# Maximum work from two finite bodies, with two cold silicon crystals

I want the largest work obtainable from two bodies that start at temperatures $T_1>T_2$ and have no other heat source or sink. I first prove the bound for arbitrary positive heat capacities, then evaluate it for constant $C$ and for $C\propto T^3$.

## Premises and conventions

1. Body $k$ ($k=1,2$) has fixed volume, a uniform temperature, and a continuous heat capacity $C_k(T)>0$ for $T>0$. At fixed volume it does no work itself, so
$$dU_k=C_k\,dT,\qquad dS_k=\frac{C_k}{T}\,dT .$$
2. An engine runs between the bodies and finishes in its initial state. It delivers energy to a work store whose entropy does not change. I count the delivered work $W$ as positive.
3. Bodies, engine and store together are thermally isolated and exchange no work with anything else.

Let the bodies end at temperatures $T_1'$ and $T_2'$, which I do not assume equal. The first and second laws then give
$$W=U_i-U',\qquad S'-S_i=\sigma\ge 0,$$
where $U$ and $S$ without a body index are sums over both bodies, $i$ marks the initial state, a prime marks the final state, and $\sigma$ is the entropy produced.

## The candidate final state

If both bodies have a common temperature $T$, their total entropy is continuous and strictly increasing in $T$. At $T=T_2$ it is below $S_i$, because body 1 is colder than it was initially. At $T=T_1$ it is above $S_i$, because body 2 is hotter than it was. Hence exactly one temperature $T_f$, with $T_2<T_f<T_1$, satisfies
$$\int_{T_1}^{T_f}\frac{C_1}{T}\,dT+\int_{T_2}^{T_f}\frac{C_2}{T}\,dT=0 .$$
I write $U_f$ for the total energy at this common temperature. The total entropy there is $S_i$.

## No process does better

I compare an arbitrary final state with the candidate:
$$U'-U_f=\sum_k\int_{T_f}^{T_k'}C_k\,dT,\qquad
\sigma=S'-S_i=\sum_k\int_{T_f}^{T_k'}\frac{C_k}{T}\,dT .$$
Subtracting $T_f$ times the second equation from the first gives
$$U'-U_f=T_f\,\sigma+\sum_k\int_{T_f}^{T_k'}C_k\left(1-\frac{T_f}{T}\right)dT .$$
Each integral is non-negative. If $T_k'>T_f$, the integrand is positive over the interval. If $T_k'<T_f$, the integrand is negative but the integration runs downwards. The integral vanishes only for $T_k'=T_f$.

With $W_{\max}=U_i-U_f$, the left side is $W_{\max}-W$, so
$$W_{\max}-W=T_f\,\sigma+\sum_k\int_{T_f}^{T_k'}C_k\left(1-\frac{T_f}{T}\right)dT\ \ge 0 .$$
Work is therefore lost in two ways: by producing entropy, and by leaving a body at a temperature other than $T_f$.

## The bound is reached

I let the engine perform a sequence of infinitesimal Carnot cycles between the current temperatures $\tau_1>\tau_2$. Each cycle takes entropy $ds$ from body 1 and gives the same $ds$ to body 2, so $\sigma=0$ and
$$\delta W=(\tau_1-\tau_2)\,ds>0 .$$
Once the entropy $\int_{T_f}^{T_1}(C_1/T)\,dT$ has been transferred, body 1 is at $T_f$. By the equation that defines $T_f$, this is also the entropy that brings body 2 from $T_2$ to $T_f$. Both loss terms are then zero, and $W=W_{\max}$.

## Comparison with direct contact

If I let the bodies equilibrate by direct contact instead, $W=0$ and the total energy stays at $U_i$. They reach a common temperature $T_c$. Since $W_{\max}>0$, we have $U_i>U_f$, and therefore $T_c>T_f$. Starting from the state at $T_f$, which has entropy $S_i$, I obtain
$$W_{\max}=\int_{T_f}^{T_c}(C_1+C_2)\,dT,\qquad
\Delta S=\int_{T_f}^{T_c}\frac{C_1+C_2}{T}\,dT>0 .$$
Because $T_f<T<T_c$ inside the interval, it follows that
$$T_f\,\Delta S<W_{\max}<T_c\,\Delta S .$$

## Constant heat capacities

For constant $C_1$ and $C_2$ the condition on $T_f$ reads
$$C_1\ln\frac{T_f}{T_1}+C_2\ln\frac{T_f}{T_2}=0 ,$$
so the final temperature is a weighted geometric mean:
$$T_f=T_1^{\,C_1/(C_1+C_2)}\;T_2^{\,C_2/(C_1+C_2)},$$
$$W_{\max}=C_1T_1+C_2T_2-(C_1+C_2)\,T_f .$$
For $C_1=C_2=C$ this becomes $T_f=\sqrt{T_1T_2}$ and
$$W_{\max}=C\left(T_1+T_2-2\sqrt{T_1T_2}\right)=C\left(\sqrt{T_1}-\sqrt{T_2}\right)^2 .$$
Direct contact conserves $C_1T_1+C_2T_2$ and gives the weighted arithmetic mean:
$$T_c=\frac{C_1T_1+C_2T_2}{C_1+C_2},\qquad \Delta S=(C_1+C_2)\ln\frac{T_c}{T_f}>0 .$$

## Heat capacities proportional to $T^3$

For the crystals I take the Debye model with a constant Debye temperature $\Theta$. With $n_k$ the amount of atoms in crystal $k$ and $R$ the gas constant,
$$C_k=9n_kR\left(\frac{T}{\Theta}\right)^3\int_0^{\Theta/T}\frac{x^4e^x}{(e^x-1)^2}\,dx .$$
For $T\ll\Theta$ I replace the upper limit by infinity. Integration by parts, whose boundary terms vanish, gives
$$\int_0^\infty\frac{x^4e^x}{(e^x-1)^2}\,dx=4\int_0^\infty\frac{x^3}{e^x-1}\,dx=4\,\Gamma(4)\,\zeta(4)=\frac{4\pi^4}{15}.$$
Therefore
$$C_k=A_kT^3,\qquad A_k=\frac{12\pi^4}{5}\,\frac{n_kR}{\Theta^3}.$$

Between two temperatures, the energy of crystal $k$ changes by the difference of $A_kT^4/4$ and its entropy by the difference of $A_kT^3/3$. Entropy conservation now fixes the mean of $T^3$:
$$T_f=\left(\frac{A_1T_1^3+A_2T_2^3}{A_1+A_2}\right)^{1/3}.$$
The energy difference gives the work:
$$W_{\max}=\frac14\left[A_1T_1^4+A_2T_2^4-(A_1+A_2)\,T_f^4\right].$$
Direct contact conserves energy and so fixes the mean of $T^4$:
$$T_c=\left(\frac{A_1T_1^4+A_2T_2^4}{A_1+A_2}\right)^{1/4},\qquad
\Delta S=\frac{A_1+A_2}{3}\left(T_c^3-T_f^3\right).$$
For two crystals of the same material $\Theta$ cancels from $T_f$ and $T_c$, which then depend on the amounts only through $n_2/n_1$. The work scales as $\Theta^{-3}$.

## Numerical illustration: two silicon crystals

I take a hot crystal with $n_1=$ 1 mol at $T_1=$ 18 K and a cold one with $n_2=$ 2 mol at $T_2=$ 6 K. For $\Theta$ I insert the compiled value 645 K (listed by M. Råsander 2015; temperature not stated).

First I check the infinite upper limit. The smallest value of $\Theta/T$ along the process occurs at $T_1$ and is 35.8. The integrand is positive, so this is where the cut-off matters most. Even there, the finite and infinite integrals agree to within one part in a million.

The coefficients are $A_1=$ 7.24 × 10⁻⁶ J/K$^4$ and $A_2=$ 1.45 × 10⁻⁵ J/K$^4$. The two ways of equalising the temperatures compare as follows.

| Quantity | Reversible engine | Direct contact |
|---|---:|---:|
| Final temperature (K) | 12.78 | 13.76 |
| Work delivered (J) | 0.0498 | 0 |
| Entropy produced (J/K) | 0 | 0.00375 |

In the reversible case the hot crystal gives up
$$Q_1=\frac{A_1}{4}\left(T_1^4-T_f^4\right),$$
which is 0.142 J. The cold crystal receives
$$Q_2=\frac{A_2}{4}\left(T_f^4-T_2^4\right),$$
which is 0.0920 J. The difference $Q_1-Q_2$ is the work in the table. The bounds from the contact process also hold: $T_f\Delta S=$ 0.0479 J lies below $W_{\max}$, and $T_c\Delta S=$ 0.0516 J lies above it.

Finally, I see what happens if I carry the constant-$C$ formula over to these crystals, with weights $n_k/(n_1+n_2)$. It would put the final temperature at 8.65 K, below $T_f$. The total entropy there would differ from its initial value by
$$\frac{A_1+A_2}{3}\left(T^3-T_f^3\right)\quad\text{at that temperature } T,$$
which is −0.0104 J/K. The negative sign rules this final state out by the second law. For these crystals, the reversible end point is set by the mean of $T^3$, and the maximum work is 0.0498 J.

The constant-$C$ formula falls increasingly far below $T_f$ as the cold crystal starts colder, while $T_f$ and $T_c$ level off. The curves show the three final temperatures against $T_2$, with $T_1=$ 18 K, $n_1=$ 1 mol and $n_2=$ 2 mol held fixed; the vertical line marks the example at $T_2=$ 6 K.

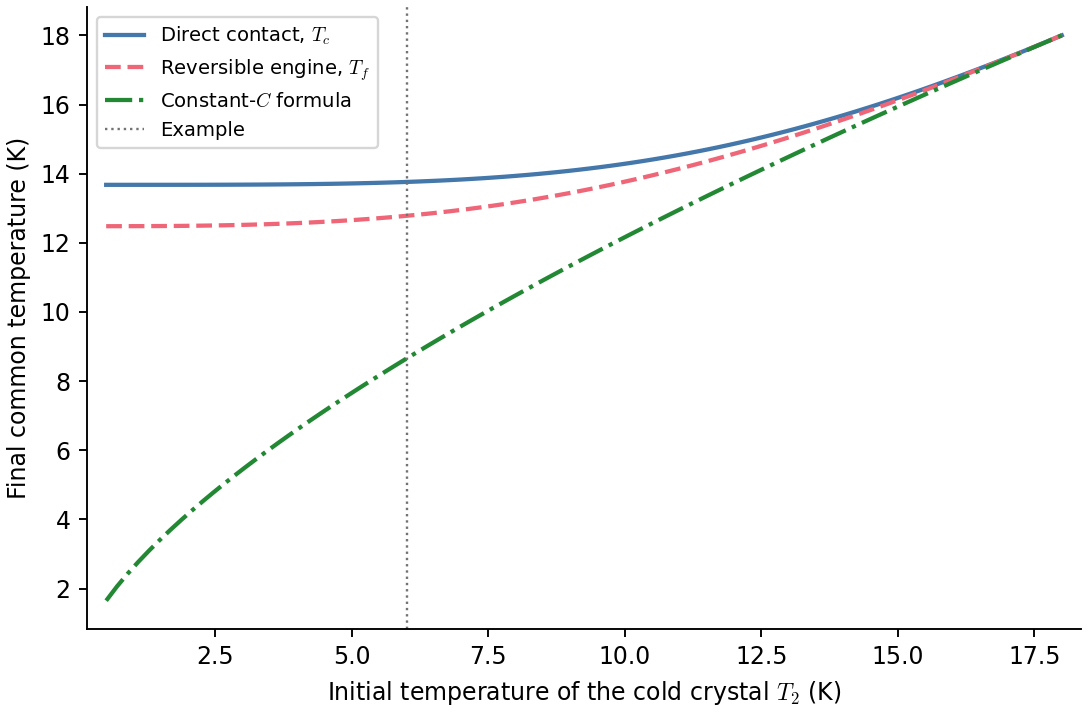

